Sum-rule lower bound on the electron inelastic mean free path

Result. Let E be the kinetic energy of an electron inside a resist, Ep the plasmon energy of all electrons counted in the response, εs the static electronic permittivity, and c = √(1 − 1/εs). In the leading Bethe form of the mean free path λ,

    λ ≥ 2 a₀E / [Ep c ln(4Ec/Ep)],   provided 4Ec/Ep ≥ e.

Here a₀ is the Bohr radius and the e in the condition is the base of natural logarithms. The bound needs two numbers about the medium, Ep and εs, and no energy-loss spectrum.

1. Premises and conventions

SI units are used. The elementary charge is written qe, the electron mass m, and w = ħω is an energy loss.

(a) The incident electron is nonrelativistic, with E = ħ²k²/2m. It is treated as distinguishable from the electrons of the medium and scatters in first Born approximation.

(b) The medium has volume V and N electrons, with density n = N/V. It starts in its ground state |0⟩, with excited states |j⟩ at energies wⱼ > 0. The nuclei are fixed, the potentials are local, and the response is isotropic and depends on the wavevector through q = |q|.

(c) Leading Bethe form: the loss function L(q,w) = Im[−1/ε(q,w)] is replaced by its long-wavelength limit L(w) at every q that contributes. The sum rules of section 3 are taken to carry over to this limit.

(d) Losses run from 0 to a largest allowed value W ≤ E.

The plasmon energy is defined by Ep² = ħ²n qe²/(ε₀m). We take εs > 1, so 0 < c < 1.

2. From the golden rule to the Bethe form

Let v(q) = qe²/(ε₀q²) be the Fourier transform of the Coulomb energy, and ρ = Σ exp(iq·r), summed over the electrons of the medium. When the incident electron goes from k to k − q, the matrix element for exciting |j⟩ is (v/V)⟨j|ρ|0⟩. The nuclei contribute nothing, because their term is constant in the electron coordinates and |j⟩ is orthogonal to |0⟩.

Linear response, with time factor exp(−iωt), gives

    1/ε(q,w) = 1 + (v/V) Σⱼ |⟨j|ρ|0⟩|² [1/(w − wⱼ + i0) − 1/(w + wⱼ + i0)].   (1)

The imaginary part of 1/(w − wⱼ + i0) is −πδ(w − wⱼ). Hence, for w > 0,

    L(q,w) = (πv/V) Σⱼ |⟨j|ρ|0⟩|² δ(w − wⱼ) ≥ 0.   (2)

The golden rule sums (2π/ħ)(v/V)²|⟨j|ρ|0⟩|² over q and j, with energy conservation. Using (2), the total rate is

    Γ = (2/ħ) ∫ d³q/(2π)³ v(q) L(q,w),   w = ħ²kq cosθ/m − ħ²q²/2m.

Here θ is the angle between k and q, and the integral covers the allowed losses. At fixed q, d(cosθ) = m dw/(ħ²kq). With the speed u = ħk/m this is dw/(ħuq). Since d³q = 2πq² dq d(cosθ), the inverse mean free path 1/λ = Γ/u becomes

    1/λ = [qe²/(2π²ε₀ħ²u²)] ∫dw ∫dq L(q,w)/q.

Insert qe²/ε₀ = 4πħ²/(m a₀) and mu² = 2E. The prefactor is then 1/(πa₀E).

The condition |cosθ| ≤ 1 restricts q to the interval from k(1 − s) to k(1 + s), where s = √(1 − w/E). With L independent of q, the q integral is

    ln[(1 + s)/(1 − s)] = ln[(1 + s)²E/w] ≤ ln(4E/w).   (3)

The equality uses (1 + s)(1 − s) = w/E, and the inequality uses s ≤ 1. Replacing (1 + s)² by its small-loss value 4 gives the leading Bethe form:

    1/λ = [1/(πa₀E)] ∫₀^W L(w) ln(4E/w) dw.   (4)

By (3), keeping the full logarithm ln[(1 + s)²E/w] makes 1/λ no larger. A lower bound on λ from (4) therefore also holds with the full logarithm.

3. The two sum rules

First, the f-sum rule. Let H be the Hamiltonian of the medium. Inserting a complete set of states gives

    ⟨0|[ρ†,[H,ρ]]|0⟩ = Σⱼ wⱼ (|⟨j|ρ|0⟩|² + |⟨j|ρ†|0⟩|²).

By isotropy the two terms have equal sums. The local potentials commute with ρ, so the kinetic energy alone contributes to the commutator. Each electron adds

    [(p + ħq)² + (p − ħq)² − 2p²]/2m = ħ²q²/m.

Terms mixing two different electrons vanish because their operators commute. Thus Σⱼ wⱼ|⟨j|ρ|0⟩|² = Nħ²q²/2m. Multiplying (2) by w and integrating gives

    ∫₀^∞ w L dw = (πv/V)(Nħ²q²/2m) = (π/2)Ep².   (5)

Second, the static sum rule. At w = 0, equation (1) reads 1/ε(q,0) = 1 − (2v/V) Σⱼ |⟨j|ρ|0⟩|²/wⱼ. Dividing (2) by w and integrating produces the same sum with prefactor πv/V. In the long-wavelength limit,

    ∫₀^∞ (L/w) dw = (π/2)(1 − 1/εs) = (π/2)c².   (6)

Both rules must count the same electrons: Ep and εs belong to one and the same L.

4. Bounding the logarithm

The plan is to place a combination of w and 1/w above ln(4E/w), because the integrals of wL and L/w are known.

A single loss line at w₀ with strength A satisfies (5) and (6) if Aw₀ = (π/2)Ep² and A/w₀ = (π/2)c². These equations give

    w₀ = Ep/c,   A = (π/2)Ep c.

This w₀ serves as the touching point. Write x = w/w₀ and ℓ = ln(4E/w₀) = ln(4Ec/Ep), so that ln(4E/w) = ℓ − ln x. Requiring αx + β/x to match this function in value and slope at x = 1 gives

    α + β = ℓ,   α − β = −1,

so α = (ℓ − 1)/2 and β = (ℓ + 1)/2.

The difference between the two sides is

    g(x) = (ℓ − 1)x/2 + (ℓ + 1)/(2x) − ℓ + ln x.

It satisfies g(1) = 0 and

    g′(x) = (x − 1)[(ℓ − 1)x + ℓ + 1]/(2x²).

For ℓ ≥ 1 the square bracket is positive at every x > 0. Then g falls for x < 1 and rises for x > 1, so g(x) ≥ 0. We have shown that

    ln(4E/w) ≤ (ℓ − 1)w/(2w₀) + (ℓ + 1)w₀/(2w)   for all w > 0.   (7)

The condition ℓ ≥ 1 is the stated condition 4Ec/Ep ≥ e.

5. The bound

Multiply (7) by L ≥ 0 and integrate from 0 to W. For ℓ ≥ 1 the right-hand side is nonnegative, so extending its integral to infinity cannot lower it. The sum rules (5) and (6) then give

    ∫₀^W L ln(4E/w) dw ≤ (π/2)[(ℓ − 1)Ep²/(2w₀) + (ℓ + 1)c²w₀/2].

With w₀ = Ep/c, both Ep²/w₀ and c²w₀ equal Ep c. The terms −1 and +1 cancel, leaving (π/2)Ep c ℓ. Inserting this in (4),

    1/λ ≤ Ep c ln(4Ec/Ep)/(2a₀E),

    λ ≥ 2a₀E/[Ep c ln(4Ec/Ep)].   (8)

Sharpness. If w₀ < W, the single line of section 4 lies inside the integration range and gives ∫L ln(4E/w) dw = Aℓ = (π/2)Ep c ℓ. This is equality in (8). No larger lower bound on (4) can therefore follow from L ≥ 0 and these two sum rules.

Using estimates. Let B = Ep c ln(4Ec/Ep), the denominator of (8). Its derivatives are

    ∂B/∂Ep = c(ℓ − 1),   ∂B/∂c = Ep(ℓ + 1).

Neither is negative for ℓ ≥ 1. Upper estimates of Ep and c may thus replace the true values, provided 4Ec/Ep ≥ e still holds with the estimates. In particular, c < 1 gives a weaker bound that needs no permittivity:

    λ ≥ 2a₀E/[Ep ln(4E/Ep)],   provided 4E/Ep ≥ e.   (9)

6. Illustration: a 90 eV electron in a polystyrene-type model resist

The model resist consists of C₈H₈ units. Its mass density is assumed to be 1.0 g/cm³ and its static electronic permittivity is assumed to be εs = 2.5. The results below belong to this model. The energy E = 90 eV is the kinetic energy inside the resist, and we set W = E.

Step 1, electron density. All electrons are counted: 6 per carbon and 1 per hydrogen, or 56 per unit. With atomic masses of 12.011 amu for carbon and 1.008 amu for hydrogen, n = 324 nm⁻³.

Step 2, medium parameters. The definitions give Ep = 21.1 eV and c = 0.775. The touching point is w₀ = 27.3 eV, which lies below W.

Step 3, condition. The ratio 4Ec/Ep is 13.2, which exceeds e. Its logarithm is ℓ = 2.58.

Step 4, bound. Equation (8) gives

    λ ≥ 0.226 nm.

Without the permittivity, equation (9) gives the weaker value 0.159 nm.

Step 5, comparison with a broadened spectrum. Take the loss function

    L(w) = Ep²γw/[(w₀² − w²)² + γ²w²]

with an assumed width γ = 10 eV. It is nonnegative and obeys both sum rules. To see this, define

    J₁ = ∫₀^∞ γw² dw/[(w₀² − w²)² + γ²w²],
    J₂ = ∫₀^∞ γw₀² dw/[(w₀² − w²)² + γ²w²].

The substitution w → w₀²/w turns J₁ into J₂, so the two are equal. With t = w − w₀²/w, their sum is ∫γ dt/(t² + γ²) over all real t, which is π. Each integral is therefore π/2. Then ∫wL dw = Ep²J₁ = (π/2)Ep², and ∫(L/w) dw = (Ep²/w₀²)J₂ = (π/2)c², as (5) and (6) require.

Integrating this spectrum numerically in (4) gives λ = 0.252 nm. Restoring the full logarithm from (3) gives 0.272 nm. Both values lie above the bound of 0.226 nm, in the order that (3) and (8) require.

How do the two bounds compare with the mean free paths of the broadened spectrum at other electron energies? The plot shows all four against E for the model resist, with mass density 1.0 g/cm³, εs = 2.5, γ = 10 eV and W = E held to. The order found above persists over the plotted range, and the full logarithm separates most clearly from the leading Bethe form at low energies.

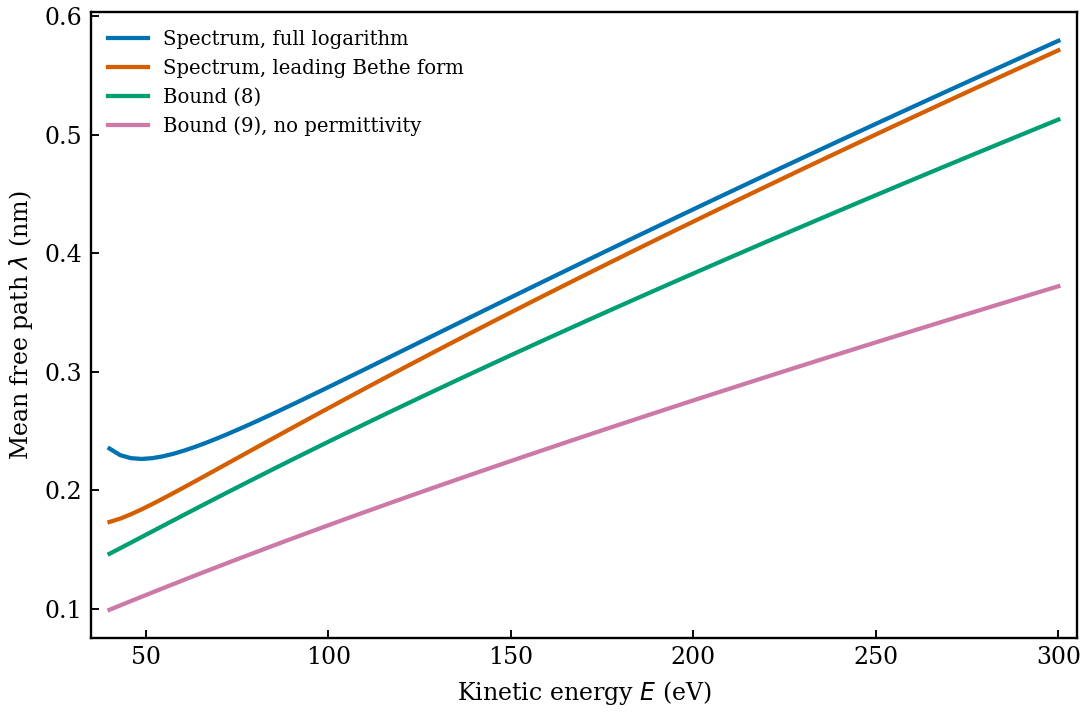

